# The flat-potential assumption in the Lambert charge law

## Model and conventions

Take a long, symmetric double-gate transistor with an undoped body of permittivity $\varepsilon$ occupying $|x|\le t/2$. Each gate has capacitance $C_{ox}$ per area. Electrons obey classical Boltzmann statistics; holes and oxide charge are omitted. With $\phi_t=kT/q$, intrinsic density $n_i$ and quasi-Fermi potential $V$, the potential $\psi$ satisfies

$$\varepsilon\psi''=qn,\qquad n=n_i\,e^{(\psi-V)/\phi_t}.$$

Let $Q$ be the magnitude of the total electron charge per area, $\psi_s$ the surface potential, and $\Delta\phi$ the gate work function minus that of the intrinsic body, in volts. Each gate balances half the charge:

$$V_g-\Delta\phi=\psi_s+\frac{Q}{2C_{ox}}.$$

## Where the assumption enters

Integrating the density gives

$$Q=qn_it\,e^{(\psi_s-V)/\phi_t}S,\qquad S=\left\langle e^{-(\psi_s-\psi)/\phi_t}\right\rangle,$$

where the brackets average across the body. Eliminating $\psi_s$ and writing $w=Q/(2C_{ox}\phi_t)$ yields

$$we^w=zS,\qquad z=\frac{qn_it}{2C_{ox}\phi_t}\,e^{(V_g-\Delta\phi-V)/\phi_t}.\tag{1}$$

A flat potential means $S=1$. The Lambert function, defined by $We^W=z$, then gives

$$Q_0=2C_{ox}\phi_t\,W(z).$$

Since $\psi''>0$, the interior potential lies below $\psi_s$. Thus $S<1$, and $Q_0$ overestimates the charge.

## The first correction

To lowest order the charge is uniform, so $\psi''=Q/(\varepsilon t)$ and

$$\psi_s-\psi=\frac{Q}{2\varepsilon t}\left(\frac{t^2}{4}-x^2\right).$$

The drop from surface to center is $Qt/(8\varepsilon)$. The expansion therefore requires $Q\ll Q_*=8\varepsilon\phi_t/t$.

The mean drop is $Qt/(12\varepsilon)$, so to first order

$$\ln S=-\frac{Qt}{12\varepsilon\phi_t}=-aw,\qquad a=\frac{C_{ox}t}{6\varepsilon}.$$

Equation (1) becomes $we^{(1+a)w}=z$, with solution

$$Q_1=\frac{2C_{ox}\phi_t}{1+a}\,W\big((1+a)z\big).$$

This is the original law with a capacitance $6\varepsilon/t$ in series with each oxide. To first order in $a$,

$$\frac{Q_1-Q_0}{Q_0}=-a\,\frac{W(z)}{1+W(z)},$$

which vanishes deep below threshold, where $z\to0$.

## A check without the expansion

Poisson's equation is solved by $\psi=\psi(0)-2\phi_t\ln\cos(2\beta x/t)$, with $\beta^2=qn(0)t^2/(8\varepsilon\phi_t)$ and $0<\beta<\pi/2$. Integrating its density gives

$$Q=Q_*\,\beta\tan\beta,\qquad S=\frac{\sin2\beta}{2\beta}.$$

Inserting both into (1) fixes $\beta$, and hence the full charge $Q$, at each gate voltage.

## Size of the correction

Take a 10 nm silicon body at 300 K, with relative permittivity 11.7 (compiled value, Ioffe Institute). The oxides are 5 nm thick, with an assumed relative permittivity of 3.9.

In this model $a=$ 0.111, equivalent to thickening each oxide by 0.556 nm. The charge scale is $Q_*/q=$ 1.34 × 10¹² cm⁻². The table uses the overdrive $U=\phi_t\ln z$, which absorbs $n_i$, $\Delta\phi$ and $V$. Its drop is the full surface-to-center value, $-2\phi_t\ln\cos\beta$.

| $U$ (V) | $Q/q$ (cm⁻²) | Drop$/\phi_t$ | $Q_0/Q-1$ (%) | $Q_1/Q-1$ (%) |
|---|---|---|---|---|
| 0 | 1.22 × 10¹¹ | 0.090 | 3.9 | −0.068 |
| 0.1 | 5.87 × 10¹¹ | 0.41 | 7.5 | −0.61 |
| 0.3 | 1.94 × 10¹² | 1.2 | 7.7 | −2.1 |
| 0.6 | 4.23 × 10¹² | 2.1 | 6.5 | −3.7 |

In the first two rows the drop is below $\phi_t$, and the correction removes more than nine tenths of the error. In the last two it exceeds $\phi_t$, outside the premise of the expansion. There $Q_1$ underestimates the charge, though it remains closer than $Q_0$.

Over what range of overdrive does each Lambert law hold? The plot follows the errors of $Q_0$ and $Q_1$ against $U$ for the same 10 nm body and 5 nm oxides at 300 K, with a vertical line where the surface-to-center drop reaches $\phi_t$. Both errors vanish deep below threshold, but that of $Q_0$ is already 3.9% at $U=0$ and then passes through a broad maximum, while that of $Q_1$ stays small to higher overdrive and grows steadily more negative, reaching −3.7% at 0.6 V.

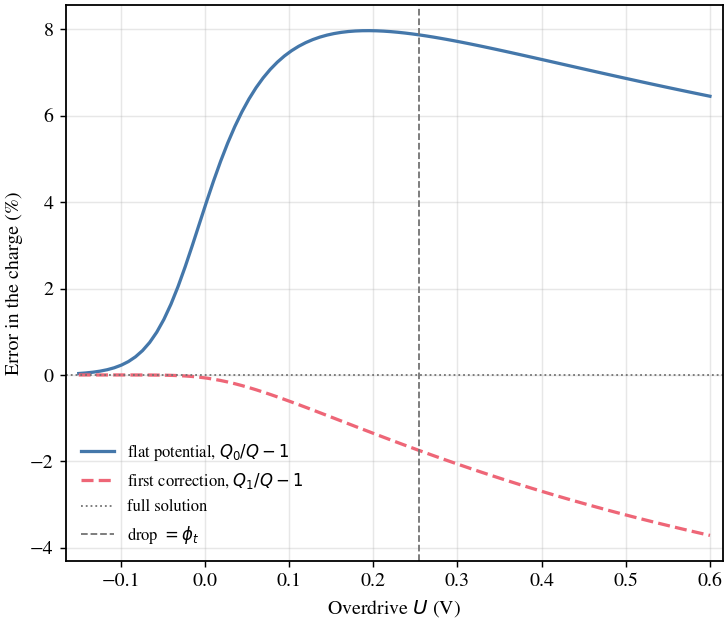

